\section{Nucleation lag and the vacuum-ultraviolet dose under a growing film}

In plasma-enhanced atomic layer deposition each plasma step irradiates the substrate through the film grown so far. If the film absorbs the radiation and thickens at a steady rate, the successive doses form a convergent series, and the damage to the substrate is bounded however long the deposition lasts. We first derive this bound on the assumption that every cycle adds the same thickness. We then allow the early cycles to add less, and find the term that this contributes to the dose.

\subsection{The bound for constant growth per cycle}

Number the cycles $n=0,1,2,\dots$ and let $d_n$ be the laterally averaged film thickness at the start of cycle $n$, with $d_0=0$. The premises are the following.
\begin{enumerate}
\item Each plasma step sends the same fluence $F_0$ (photons per unit area) of a single wavelength into the sample at normal incidence. No light is reflected, scattered or re-emitted.
\item The film attenuates the light according to the Beer--Lambert law, with a constant absorption coefficient $\alpha$ acting over the averaged thickness. The material added in cycle $n$ is counted after the exposure of that cycle, so this exposure passes through $d_n$.
\item The bonds at the substrate surface are all intact at the start. They break independently, by single photons, with a constant cross-section $\sigma$, and they are not repaired.
\item Every cycle, including the first, adds the same thickness $g$.
\end{enumerate}
By the first two premises, the fluence that has reached the substrate after $N$ cycles is
\begin{equation}
F_N=F_0S_N,\qquad S_N=\sum_{n=0}^{N-1}T_n,\qquad T_n=e^{-\alpha d_n}.
\label{eq:lag-sum}
\end{equation}
Here $T_n$ is the transmission of the film in cycle $n$, and $S_N$ is the number of unattenuated exposures to which the deposition is equivalent. By the third premise the damaged fraction $f$ obeys $df/dF=\sigma(1-f)$, whence
\begin{equation}
f_N=1-e^{-sS_N},\qquad s=\sigma F_0 .
\label{eq:lag-damage}
\end{equation}

The fourth premise has not been used so far. It enters through the substitution $d_n=ng$, which makes Eq.~\eqref{eq:lag-sum} a geometric series. With $a=\alpha g$ and $q=e^{-a}$ the sum is $(1-q^N)/(1-q)$, which rises toward
\begin{equation}
S^{(0)}=\frac{1}{1-e^{-a}}=\frac1a+\frac12+O(a).
\label{eq:lag-S0}
\end{equation}
The total fluence therefore tends to $F_0/(1-e^{-\alpha g})$, and for every $N$
\begin{equation}
f_N<f^{(0)}=1-\exp\left[-\frac{\sigma F_0}{1-e^{-\alpha g}}\right].
\label{eq:lag-bound0}
\end{equation}
The largest terms of the series are the first ones. They belong to the cycles in which the film must form on the substrate instead of on itself, so the fourth premise fixes the growth on the foreign surface just where the sum gives it the most weight.

\subsection{The sum for an inhibited start}

Keep the first three premises and replace the fourth by
\begin{equation}
d_{n+1}-d_n=g\,(1-\delta_n),\qquad 0\le\delta_n\le1,\qquad \sum_{n=0}^{\infty}n^2\delta_n<\infty .
\label{eq:lag-growth}
\end{equation}
Now $g$ is the steady growth per cycle, and the deficit $\delta_n$ is the fraction of it that cycle $n$ fails to deliver. The last condition makes the sums over deficits used below converge. Define
\begin{equation}
\ell_n=\sum_{k=0}^{n-1}\delta_k,\qquad u_n=\frac{d_n}{g}=n-\ell_n,\qquad L=\sum_{k=0}^{\infty}\delta_k .
\label{eq:lag-L}
\end{equation}
At large $n$ the thickness approaches the straight line $g(n-L)$. The number $L$, which we call the nucleation lag, is thus the intercept of the extrapolated growth curve on the cycle axis, and $gL$ is the thickness lost during the start.

Successive transmissions are now related by $T_{n+1}=qe^{a\delta_n}T_n$, so that
\begin{equation}
T_n-T_{n+1}=(1-q)\,T_n-q\,(e^{a\delta_n}-1)\,T_n .
\end{equation}
Divide by $1-q$, use $q/(1-q)=1/(e^a-1)$, and solve for the $T_n$ of the first term on the right:
\begin{equation}
T_n=S^{(0)}(T_n-T_{n+1})+w_nT_n,\qquad w_n=\frac{e^{a\delta_n}-1}{e^a-1}.
\label{eq:lag-step}
\end{equation}
On summing over $n$ the differences telescope, and $T_0=1$ gives
\begin{equation}
S_N=S^{(0)}\left(1-e^{-\alpha d_N}\right)+\sum_{n=0}^{N-1}w_nT_n .
\label{eq:lag-finite}
\end{equation}
The first term is the constant-growth formula evaluated at the actual final thickness. The second is the extra exposure caused by the slow start. For $N\to\infty$,
\begin{equation}
S_\infty=S^{(0)}+\Delta S,\qquad \Delta S=\sum_{n=0}^{\infty}w_nT_n .
\label{eq:lag-dS}
\end{equation}
If the material of each cycle were instead counted before its exposure, both $S_\infty$ and $S^{(0)}$ would lose the term $T_0=1$. The correction $\Delta S$ is therefore the same under either convention.

As soon as one deficit is positive, $\Delta S>0$, and a long enough deposition violates Eq.~\eqref{eq:lag-bound0}. By Eq.~\eqref{eq:lag-finite} the violation occurs when the extra exposure exceeds $S^{(0)}e^{-\alpha d_N}$. Since the extra exposure is at most $\Delta S$, this requires
\begin{equation}
d_N>d_*=\frac1\alpha\ln\frac{S^{(0)}}{\Delta S}.
\label{eq:lag-cross}
\end{equation}

\subsection{The first correction and the repaired bound}

The weights $w_n$ can be enclosed from both sides. As a function of $\delta$ on $[0,1]$, $e^{a\delta}-1$ is convex and lies below its chord, so $w_n\le\delta_n$. The function $1-e^{-a\delta}$ is concave and lies above its chord, so
\begin{equation}
w_n=e^{-a(1-\delta_n)}\,\frac{1-e^{-a\delta_n}}{1-e^{-a}}\ge\delta_n\frac{T_{n+1}}{T_n}.
\end{equation}
Inserting both inequalities in Eq.~\eqref{eq:lag-dS} gives $\sum\delta_nT_{n+1}\le\Delta S\le\sum\delta_nT_n$. With $T_n\le1$ and $T_{n+1}\ge1-au_{n+1}$ this becomes
\begin{equation}
L-a\sum_{n=0}^{\infty}\delta_nu_{n+1}\le\Delta S\le L .
\label{eq:lag-bracket}
\end{equation}
The sum on the left is finite because $u_{n+1}\le n+1$. Hence $\Delta S\to L$ as $a\to0$ at fixed deficits: the first correction adds one unattenuated exposure for each cycle of lag, whatever the shape of the growth curve.

The shape enters at the next order. Expanding in $a$,
\begin{equation}
w_nT_n=\delta_n\left[1-a\left(u_n+\frac{1-\delta_n}{2}\right)+O(a^2)\right],
\end{equation}
where the remainder grows no faster than $(n+1)^2$ and can be summed by Eq.~\eqref{eq:lag-growth}. Put $u_n=n-\ell_n$ and note that $\delta_n(\ell_n+\delta_n/2)=(\ell_{n+1}^2-\ell_n^2)/2$ telescopes to $L^2/2$. The result is
\begin{equation}
S_\infty=\frac{1}{1-e^{-a}}+L-aM+O(a^2),
\label{eq:lag-expansion}
\end{equation}
with
\begin{equation}
M=\sum_{n=0}^{\infty}\delta_n\,\frac{u_n+u_{n+1}}{2}
=\sum_{n=0}^{\infty}\left(n+\frac12\right)\delta_n-\frac{L^2}{2}.
\label{eq:lag-M}
\end{equation}
The first form shows that $M\ge0$: a deficit that occurs after some film has grown is partly screened by that film. Because $u_{n+1}$ exceeds the mean of $u_n$ and $u_{n+1}$ by at most $1/2$, Eq.~\eqref{eq:lag-bracket} also limits the error of the first correction for any $a$:
\begin{equation}
0\le L-\Delta S\le a\left(M+\frac L2\right).
\label{eq:lag-error}
\end{equation}

Relative to Eq.~\eqref{eq:lag-S0}, the first correction is
\begin{equation}
\frac{L}{S^{(0)}}=L\left(1-e^{-\alpha g}\right)\simeq\alpha gL\qquad(\alpha g\ll1).
\label{eq:lag-relative}
\end{equation}
The parameter that controls the fourth premise is thus the optical thickness of the film that failed to grow. For the damage, Eq.~\eqref{eq:lag-damage} gives
\begin{equation}
f_\infty-f^{(0)}=\left(1-f^{(0)}\right)\left(1-e^{-s\Delta S}\right)\simeq\left(1-f^{(0)}\right)sL,
\label{eq:lag-df}
\end{equation}
where the last form takes $sL\ll1$ and $a(M+L/2)\ll L$. The inequality $\Delta S\le L$ needs neither condition, and it repairs the bound for all growth curves that obey Eq.~\eqref{eq:lag-growth}:
\begin{equation}
f_N<f_{\max}=1-\exp\left[-\sigma F_0\left(\frac{1}{1-e^{-\alpha g}}+L\right)\right].
\label{eq:lag-bound}
\end{equation}
Consider a pure delay, in which nothing grows for $m$ cycles and steady growth follows. Then $w_n=T_n=1$ for $n<m$ and $w_n=0$ afterward, so $\Delta S=m=L$ and $f_N\to f_{\max}$. For a whole-number lag, Eq.~\eqref{eq:lag-bound} therefore cannot be lowered without further knowledge of the growth curve.

\subsection{Random nucleation}

To evaluate the sum in full we need a law for the deficits. Suppose that in each cycle every bare site nucleates with probability $p$, that a nucleated site grows by $g$ in that cycle and in each later one, and that there is no lateral growth. With $r=1-p$, the fraction of sites that fail to grow in cycle $n$ is $\delta_n=r^{n+1}$. The geometric sums, including $\sum nr^{n+1}=L^2$, give
\begin{equation}
L=\frac{1-p}{p},\qquad u_n=n-L(1-r^n),\qquad M=\frac{L(L+1)}{2}.
\label{eq:lag-random}
\end{equation}
By Eq.~\eqref{eq:lag-error}, $\Delta S$ then falls short of $L$ by a fraction of at most $a(L+2)/2$. The transmission is $T_n=e^{aL}q^n\exp(-aLr^n)$. Expanding the last exponential and summing over $n$ term by term, which absolute convergence permits, we obtain
\begin{equation}
S_\infty=e^{aL}\sum_{k=0}^{\infty}\frac{(-aL)^k}{k!\,\left(1-qr^k\right)} .
\label{eq:lag-series}
\end{equation}

Random nucleation makes the thickness uneven, and Eq.~\eqref{eq:lag-series} uses its average, as the second premise prescribes. Suppose instead that the nucleating units are patches, each attenuating the light by its own thickness. A patch then has a pure delay of $m$ cycles with probability $pr^m$ and receives $S^{(0)}+m$ exposures. The mean of $m$ is $L$, so the first correction to the mean fluence is unchanged. Averaging the surviving fraction $e^{-s(S^{(0)}+m)}$ over $m$ gives
\begin{equation}
f_{\mathrm{patch}}=1-\frac{p\,e^{-sS^{(0)}}}{1-re^{-s}} .
\label{eq:lag-patch}
\end{equation}
By Jensen's inequality the mean of $e^{-sm}$ is at least $e^{-sL}$, so this fraction also obeys Eq.~\eqref{eq:lag-bound}.

\subsection{Size of the correction for GaN under silicon nitride}

Take a model of silicon nitride growing on GaN with a nitrogen plasma step of 10 s. The N-atom emission is represented by one line with an assumed photon energy of 8 eV and an assumed irradiance of $1\ \mathrm{mW\,cm^{-2}}$, which gives $F_0=7.80 \times 10^{15}\ \mathrm{cm^{-2}}$. This photon energy exceeds the GaN band gap of 3.44 eV (compiled value, Wing 2021), so the photons that cross the film can be absorbed in the GaN. For the breaking of a surface bond we assume $\sigma=10^{-19}\ \mathrm{cm^2}$, so that $s=7.80 \times 10^{-4}$. For the film we assume $\alpha=0.1\ \mathrm{nm^{-1}}$, $g=0.05\ \mathrm{nm}$ and a nucleation probability $p=0.05$. The results that follow rest on these assumed parameters and belong to the model.

With constant growth, $a=0.005$ and $S^{(0)}=200.5$, and Eq.~\eqref{eq:lag-bound0} limits the damaged fraction to $f^{(0)}=0.1448$. The lag is $L=19$ cycles, or 0.95 nm of missing film. By Eq.~\eqref{eq:lag-relative} the first correction raises the total fluence by 9.5\,\%. The next term takes back $aM=0.95$ of an exposure, and the full series~\eqref{eq:lag-series} gives $\Delta S=18.12$, an increase of 9.0\,\%. This value falls short of $L$ by 4.6\,\%, within the limit of 5.25\,\% that follows from Eq.~\eqref{eq:lag-error}.

The limiting damaged fraction rises to $f_\infty=0.1568$. Its increase is 0.0120, compared with 0.0127 from the linear form of Eq.~\eqref{eq:lag-df}. Attenuation patch by patch gives $f_{\mathrm{patch}}=0.1573$, and both values lie below the repaired bound $f_{\max}=0.1574$. The constant-growth bound cannot be exceeded before the film is $d_*=24.0$ nm thick. A deposition of 600 cycles, which yields 29.05 nm, has $S_N=207.6$ and does exceed it.

The plot below shows $S_N$ against the number of cycles at $a=0.005$, for constant growth and for random nucleation with $p=0.05$. With constant growth the sum approaches $S^{(0)}$ from below. With the slow start it crosses $S^{(0)}$ after about 500 cycles, when the thickness reaches $d_*$, and levels off just under the repaired bound $S^{(0)}+L=219.5$.

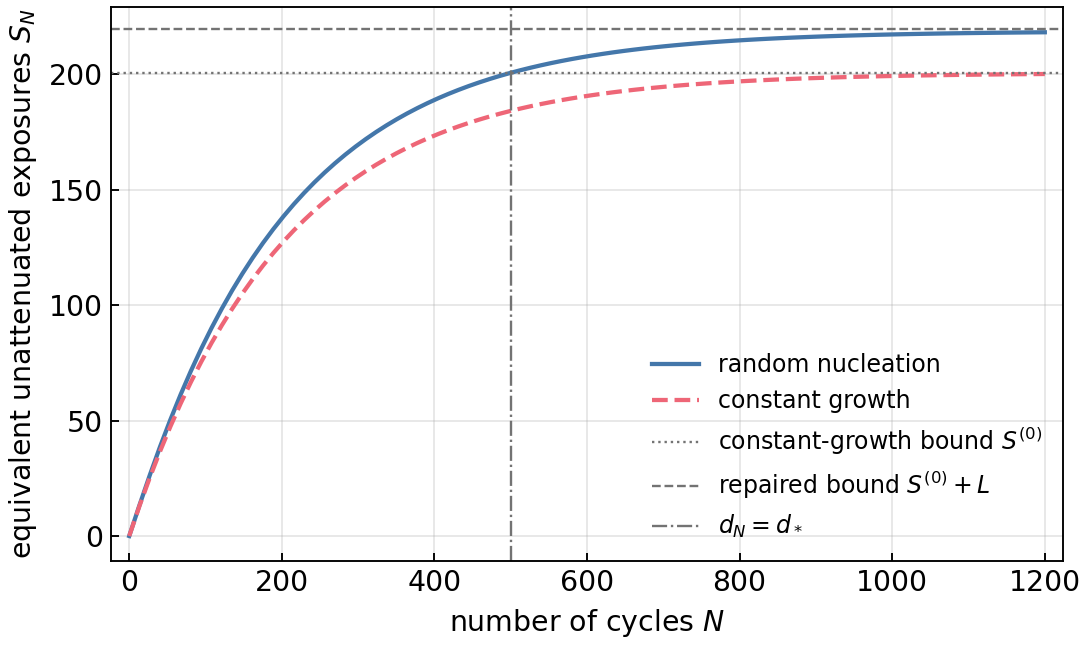

Table~\ref{tab:lag} repeats the calculation for other assumed nucleation probabilities. As nucleation slows, the correction grows, and so does the part of it that is screened by the film already present.

\begin{table}[ht]
\centering
\caption{Extra exposure caused by random nucleation in the model, for $a=0.005$ and $s=7.80 \times 10^{-4}$. The columns $L$ and $L-aM$ are the successive approximations to $\Delta S$, which is computed from Eq.~\eqref{eq:lag-series}.}
\label{tab:lag}
\begin{tabular}{cccccc}
\hline
$p$ & $L$ & $L-aM$ & $\Delta S$ & $\Delta S/S^{(0)}$ (\%) & $f_\infty$\\
\hline
0.2 & 4 & 3.95 & 3.95 & 2.0 & 0.1474\\
0.1 & 9 & 8.78 & 8.78 & 4.4 & 0.1506\\
0.05 & 19 & 18.05 & 18.12 & 9.0 & 0.1568\\
0.02 & 49 & 42.88 & 43.90 & 21.9 & 0.1736\\
\hline
\end{tabular}
\end{table}

The first correction $L$ does not contain $\alpha$, whereas $S^{(0)}$ falls roughly as $1/\alpha$. Doubling the absorption coefficient of the model film at $p=0.05$ lowers $S^{(0)}$ to 100.5 but leaves $\Delta S$ at 17.4, so the relative correction rises to 17.3\,\%. 